Dear colleague,

Your four readings give the phonon frequency of the metal in two ways: from the excess of the gap ratio over its BCS value, and from that of the specific-heat jump. The readings are made up for this exercise and belong to a model contact metal. They are the transition temperature, the gap at zero temperature, the jump at $T_c$ and the normal-state Sommerfeld coefficient:
\begin{equation}
\begin{aligned}
T_c&=(3.72\pm0.01)\ \mathrm{K}, &
\Delta_0&=(0.590\pm0.003)\ \mathrm{meV},\\
\Delta C&=(685\pm7)\ \mathrm{J\,m^{-3}K^{-1}}, &
\gamma&=(110\pm1)\ \mathrm{J\,m^{-3}K^{-2}}.
\end{aligned}
\end{equation}
I treat the uncertainties as independent standard deviations and set $\hbar=k_B=1$. The unknown is the logarithmic mean phonon frequency $\omega_{\log}$, or equivalently $x=T_c/\omega_{\log}$.

\paragraph{The form of the corrections.}
Take an isotropic metal with a constant density of states $N_0$ per spin and no Coulomb pseudopotential. It couples with strength $\lambda$ to a single phonon frequency $\Omega$, so that $\omega_{\log}=\Omega$. With $\omega_n=(2n+1)\pi T$ and sums over all integers, the Eliashberg equations for the gap $\Delta_n$ and the renormalisation $Z_n$ are
\begin{equation}
\begin{aligned}
Z_n\Delta_n&=\lambda\pi T\sum_m g(\omega_n-\omega_m)\frac{\Delta_m}{E_m},\\
Z_n&=1+\frac{\lambda\pi T}{\omega_n}\sum_m g(\omega_n-\omega_m)\frac{\omega_m}{E_m},
\end{aligned}
\end{equation}
where $g(\omega)=\Omega^2/(\Omega^2+\omega^2)$ and $E_m=(\omega_m^2+\Delta_m^2)^{1/2}$. I expand for small $\lambda$ and large $L=\ln(1/x)$, keeping terms of order $x^2L$ and dropping those of order $x^2$.

Since $\Delta_m$ is even in frequency, the first equation picks out the even part of the kernel. This is $g_ng_m$, with $g_n=g(\omega_n)$, plus a remainder proportional to $\omega_n^2\omega_m^2$ at low frequencies. To leading order, therefore, $\Delta_n=\Delta\,g_n$ and
\begin{equation}\label{sep}
\frac{Z}{\lambda}=\pi T\sum_m\frac{g_m^2}{\sqrt{\omega_m^2+\Delta^2g_m^2}},
\end{equation}
where $Z$ is the low-frequency value of $Z_n$. At $T_c$ the sum is $L+O(1)$, so $\lambda L\to1$ in this limit. The remainder of the kernel and the frequency dependence of $Z_n$ change the shape of $\Delta_n$ at order $\lambda$, with a $\Delta$-dependent part of order $\lambda L\Delta^2/\Omega^2$. These changes vanish as $\omega_n^2$ at low frequency, and any logarithm they gain on re-entering the sum comes with a factor $\lambda$. They add a constant and terms of order $\lambda L\Delta^2/\Omega^2$, which are of order $x^2$ because $\lambda L\to1$.

The logarithmic correction comes from the window $T_c\ll\omega\ll\Omega$, where $\pi T\sum_m$ becomes an integral over positive $\omega$. There the term of order $\Delta^2$ in the summand is
\begin{equation}
-\frac{\Delta^2g^4}{2\omega^3}=-\frac{\Delta^2}{2\omega^3}+\frac{2\Delta^2}{\Omega^2\omega}+\dots
\end{equation}
The first piece belongs to BCS theory, and the second integrates to $2\Delta^2L/\Omega^2$. In the equation for $Z_n$, the odd part of the kernel is $2\omega_n\omega/\Omega^2$ in the same window, and the gap lowers $\omega/E$ by $\Delta^2/2\omega^2$. Hence $Z/\lambda$ falls by $\Delta^2L/\Omega^2$. Adding the two effects and subtracting Eq.~\eqref{sep} at $T_c$, which removes the constants, gives
\begin{equation}\label{gap}
\ln\frac{T}{T_c}=\pi T\sum_m\left[\frac{1}{\sqrt{\omega_m^2+\Delta^2}}-\frac{1}{|\omega_m|}\right]+\frac{3\Delta^2L}{\Omega^2}.
\end{equation}

As $T\to0$ the first term on the right tends to $\ln(\pi T/e^{\gamma_E}\Delta)$, with $\gamma_E$ Euler's constant, so that
\begin{equation}\label{zero}
\ln\frac{e^{\gamma_E}\Delta_0}{\pi T_c}=\frac{3\Delta_0^2L}{\Omega^2}.
\end{equation}
Continuing $g$ to the real gap edge changes $\Delta_0$ by the fraction $\Delta_0^2/\Omega^2$, which has no logarithm. To our order $\Delta_0$ is thus the gap you read.

Near $T_c$ the same term is $-7\zeta(3)\Delta^2/8\pi^2T^2$. Equation~\eqref{gap} then makes stationary the free-energy density
\begin{equation}
F=N_0(1+\lambda)\left[\Delta^2\ln\frac{T}{T_c}+\frac{\beta}{2}\Delta^4\right],\qquad
\beta=\frac{7\zeta(3)}{8\pi^2T_c^2}-\frac{3L}{\Omega^2},
\end{equation}
normalised by its quadratic term, which is that of BCS theory with the renormalised density of states. The minimum is $-N_0(1+\lambda)\ln^2(T/T_c)/2\beta$, so $\Delta C=N_0(1+\lambda)/\beta T_c$, while $\gamma=2\pi^2N_0(1+\lambda)/3$. Expanding this jump and Eq.~\eqref{zero} to first order in $x^2L$ gives, for $R_1=2\Delta_0/T_c$ and $R_2=\Delta C/\gamma T_c$,
\begin{equation}\label{ratios}
R_i=R_i^0\left[1+a_ix^2\ln\frac{1}{b_ix}\right].
\end{equation}
The BCS values are $R_1^0=2\pi e^{-\gamma_E}=3.528$ and $R_2^0=12/7\zeta(3)=1.426$. In the weak-coupling limit the prefactors are
\begin{equation}\label{weak}
a_1\to3\pi^2e^{-2\gamma_E}=9.33,\qquad
a_2\to\frac{24\pi^2}{7\zeta(3)}=28.2.
\end{equation}
The $b_i$ stand for the terms of order $x^2$, which this expansion leaves open.

To analyse your readings I adopt the form \eqref{ratios} as the model at finite coupling, with the assumed parameters $a_1=12.5$, $b_1=2$, $a_2=53$ and $b_2=3$. The frequency inferred below is a property of this model.

\paragraph{The inversion.}
Your readings give $R_1=3.681$ and $R_2=1.674$. The fractional excesses $y_i=R_i/R_i^0-1$ are $y_1=0.0434$ and $y_2=0.174$. Each obeys
\begin{equation}\label{inv}
y=ax^2\ell,\qquad \ell=\ln\frac{1}{bx},\qquad
s\equiv\frac{d\ln y}{d\ln x}=2-\frac{1}{\ell}.
\end{equation}
Thus $y$ rises from zero to its maximum $a/2eb^2$ at $x_*=1/b\sqrt e$, and falls beyond it. Both excesses lie below their maxima, so each has one root below $x_*$, and the premise of small $x$ selects that root. With $\Omega_i=T_c/x_i$ I find
\begin{equation}
\begin{aligned}
x_1&=0.0364, & \Omega_1&=8.80\ \mathrm{meV} &&\text{from the gap},\\
x_2&=0.0391, & \Omega_2&=8.19\ \mathrm{meV} &&\text{from the jump}.
\end{aligned}
\end{equation}

The plot below shows the two model excesses $y=a_ix^2\ln(1/b_ix)$ on logarithmic axes, for $a_1=12.5$, $b_1=2$, $a_2=53$ and $b_2=3$, with your readings as horizontal lines. Although $y_2$ is 4.0 times $y_1$, the rising branches reach the two readings at nearly the same $x$. Both roots lie well below the maxima, at $x_*=0.30$ for the gap and 0.20 for the jump; the second crossing of the jump curve, at the far right, is the root that the premise of small $x$ excludes.

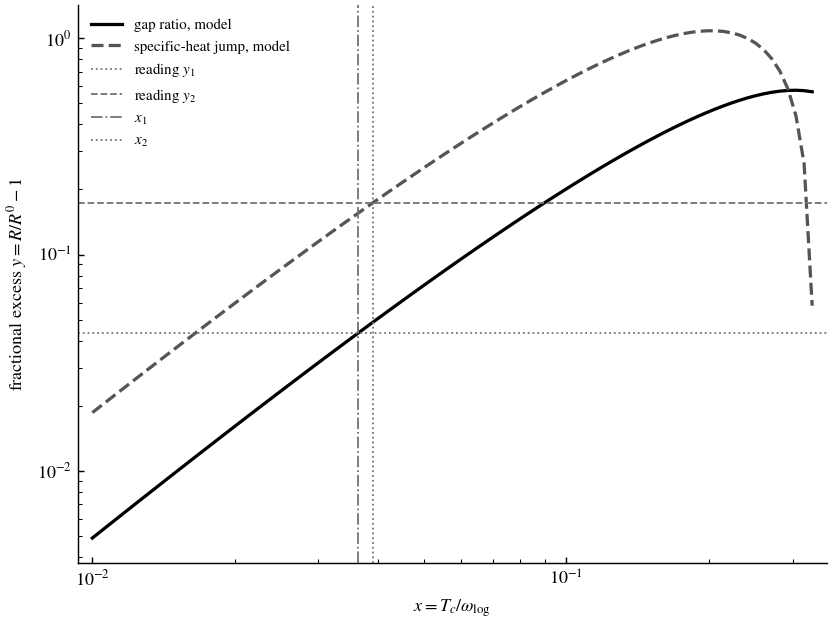

\paragraph{How the errors carry through.}
I work to first order in the errors. Since $\delta y=(1+y)\,\delta\ln R$, Eq.~\eqref{inv} gives
\begin{equation}
\delta\ln x_i=A_i\,\delta\ln R_i,\qquad A_i=\frac{1+y_i}{s_iy_i}.
\end{equation}
The gains are $A_1=14.8$ and $A_2=4.40$; the gap has the larger one because its excess is smaller. Let $\epsilon_T$, $\epsilon_\Delta$, $\epsilon_C$ and $\epsilon_\gamma$ be the fractional errors of the readings, with standard deviations $\sigma_T$, $\sigma_\Delta$, $\sigma_C$ and $\sigma_\gamma$. The transition temperature enters both the ratio and the conversion from $x$ to $\Omega$:
\begin{equation}
\begin{aligned}
\delta\ln\Omega_1&=(1+A_1)\epsilon_T-A_1\epsilon_\Delta,\\
\delta\ln\Omega_2&=(1+A_2)\epsilon_T-A_2(\epsilon_C-\epsilon_\gamma).
\end{aligned}
\end{equation}
The covariance matrix of $\ln\Omega_1$ and $\ln\Omega_2$ follows:
\begin{equation}\label{cov}
\begin{aligned}
V_{11}&=(1+A_1)^2\sigma_T^2+A_1^2\sigma_\Delta^2,\\
V_{22}&=(1+A_2)^2\sigma_T^2+A_2^2(\sigma_C^2+\sigma_\gamma^2),\\
V_{12}&=(1+A_1)(1+A_2)\sigma_T^2.
\end{aligned}
\end{equation}
The uncertainties are 8.7\% for $\Omega_1$ and 6.2\% for $\Omega_2$, with a correlation coefficient of 0.12 from the shared $T_c$. The jump gives the more precise frequency, although $R_2$ is uncertain by 1.4\% and $R_1$ by 0.58\%.

To check the linearisation for the gap, I solved Eq.~\eqref{inv} again with $\Delta_0$ moved by one standard deviation. Raising it lowers $\ln\Omega_1$ by 0.071, and lowering it raises $\ln\Omega_1$ by 0.080. The linear estimate is $A_1\sigma_\Delta=0.075$.

The difference $\ln(\Omega_1/\Omega_2)$ has variance $D=V_{11}+V_{22}-2V_{12}$ and amounts to 0.71 standard deviations, so one frequency accounts for both ratios. I combine them as $\ln\Omega=w\ln\Omega_1+(1-w)\ln\Omega_2$. Minimising the variance of this sum gives
\begin{equation}
w=\frac{V_{22}-V_{12}}{D}=0.32,\qquad
\operatorname{var}(\ln\Omega)=\frac{V_{11}V_{22}-V_{12}^2}{D}.
\end{equation}
The error of $x$ is
\begin{equation}
\delta\ln x=wA_1(\epsilon_\Delta-\epsilon_T)+(1-w)A_2(\epsilon_C-\epsilon_\gamma-\epsilon_T),
\end{equation}
and the result is
\begin{equation}
\omega_{\log}=(8.4\pm0.4)\ \mathrm{meV},\qquad
x=0.038\pm0.002.
\end{equation}

\paragraph{Dependence on the assumed constants.}
These error bars hold $a_i$ and $b_i$ fixed. Varying the constants in Eq.~\eqref{inv} at fixed readings gives
\begin{equation}
\delta\ln\Omega_i=\frac{1}{s_i}\left(\delta\ln a_i-\frac{\delta\ln b_i}{\ell_i}\right),
\end{equation}
with $1/s_1=0.62$ and $1/s_2=0.65$. Solving instead with the weak-coupling prefactors \eqref{weak} and $b_i=1$ yields $\Omega_1=8.5$~meV and $\Omega_2=7.2$~meV. That choice moves $\Omega_1$ by less than its standard deviation and $\Omega_2$ by more, so please quote the constants together with the frequency.

For the gap to give a frequency as precise as the jump does, set $V_{11}=V_{22}$ in Eq.~\eqref{cov}. With the other uncertainties unchanged, you would have to reduce $\sigma_\Delta$ from 0.51\% to 0.30\%.

With best regards,

Your colleague in theory